Two experiments on silicon carbide. In the first, a sharp illuminated tip probes one bare surface. Its signal depends on $r$, the surface's reflection coefficient for electric near fields. In the second there is no lamp: two such surfaces at different temperatures face each other across a vacuum gap $d$, and we ask how much heat crosses at each frequency. I want to get the second answer from the first.

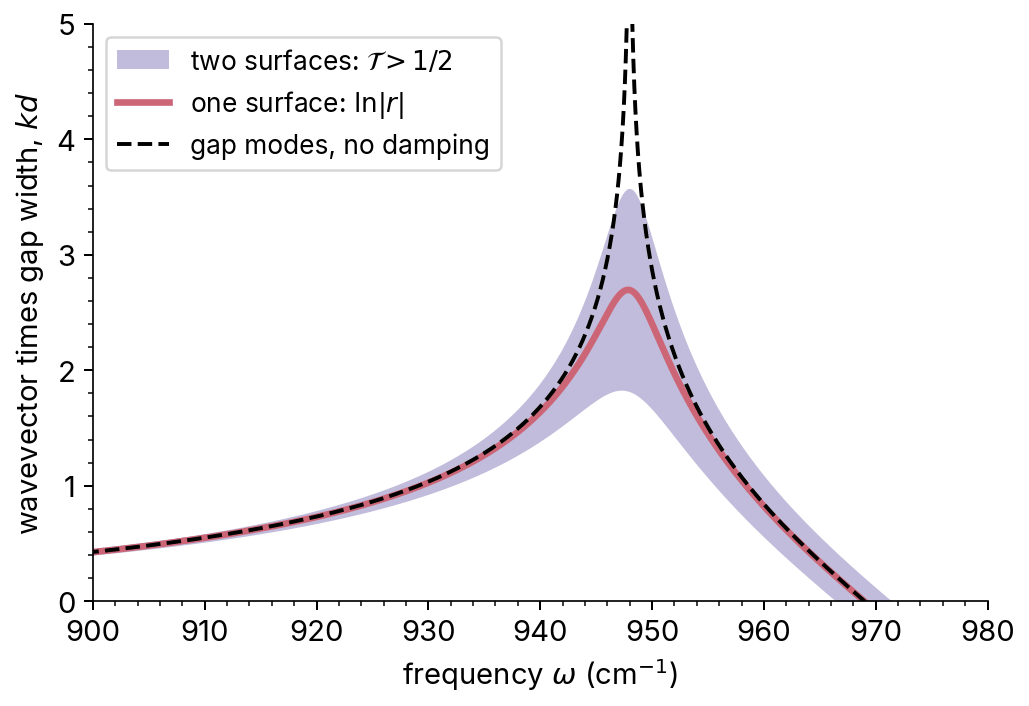

The red curve knows about one surface only: it is $\ln|r|$. The shaded band belongs to the pair. There the transmission $\mathcal T$, for wavevector $k$ along the surfaces, exceeds half its maximum. Follow the red curve from left to right: it stays midway between the band's edges. With $\theta$ the phase of $r$,

$$\mathcal T=\frac{\sin^2\theta}{\sinh^2(kd-\ln|r|)+\sin^2\theta}.$$

So transmission is perfect where $e^{kd}=|r|$: reflection makes up for the decay across the gap. The modulus places the band, and the phase sets its thickness. On the left the band is a thread, because $r$ is almost real. Under the summit $\theta$ is close to 90°, and the band is as thick as it can get.

Now stay at the summit's frequency and suppose a better crystal has half the damping. This calculation uses one lattice vibration, no retardation, and a rough damping of 5 cm⁻¹. At resonance $|r|$ doubles, so the red summit rises by $\ln 2\approx0.7$. The phase hardly changes, so the band moves up with its thickness intact.

For the heat, we sum over wavevectors in the plane, each weighted by $k$. A band of fixed thickness then counts in proportion to its central height. Read that height off the axis and compare it with 0.7: the heat flow at this frequency grows by only about a quarter.

The tip faces a surface that reflects twice as strongly. The heat spectrum's peak responds to the logarithm.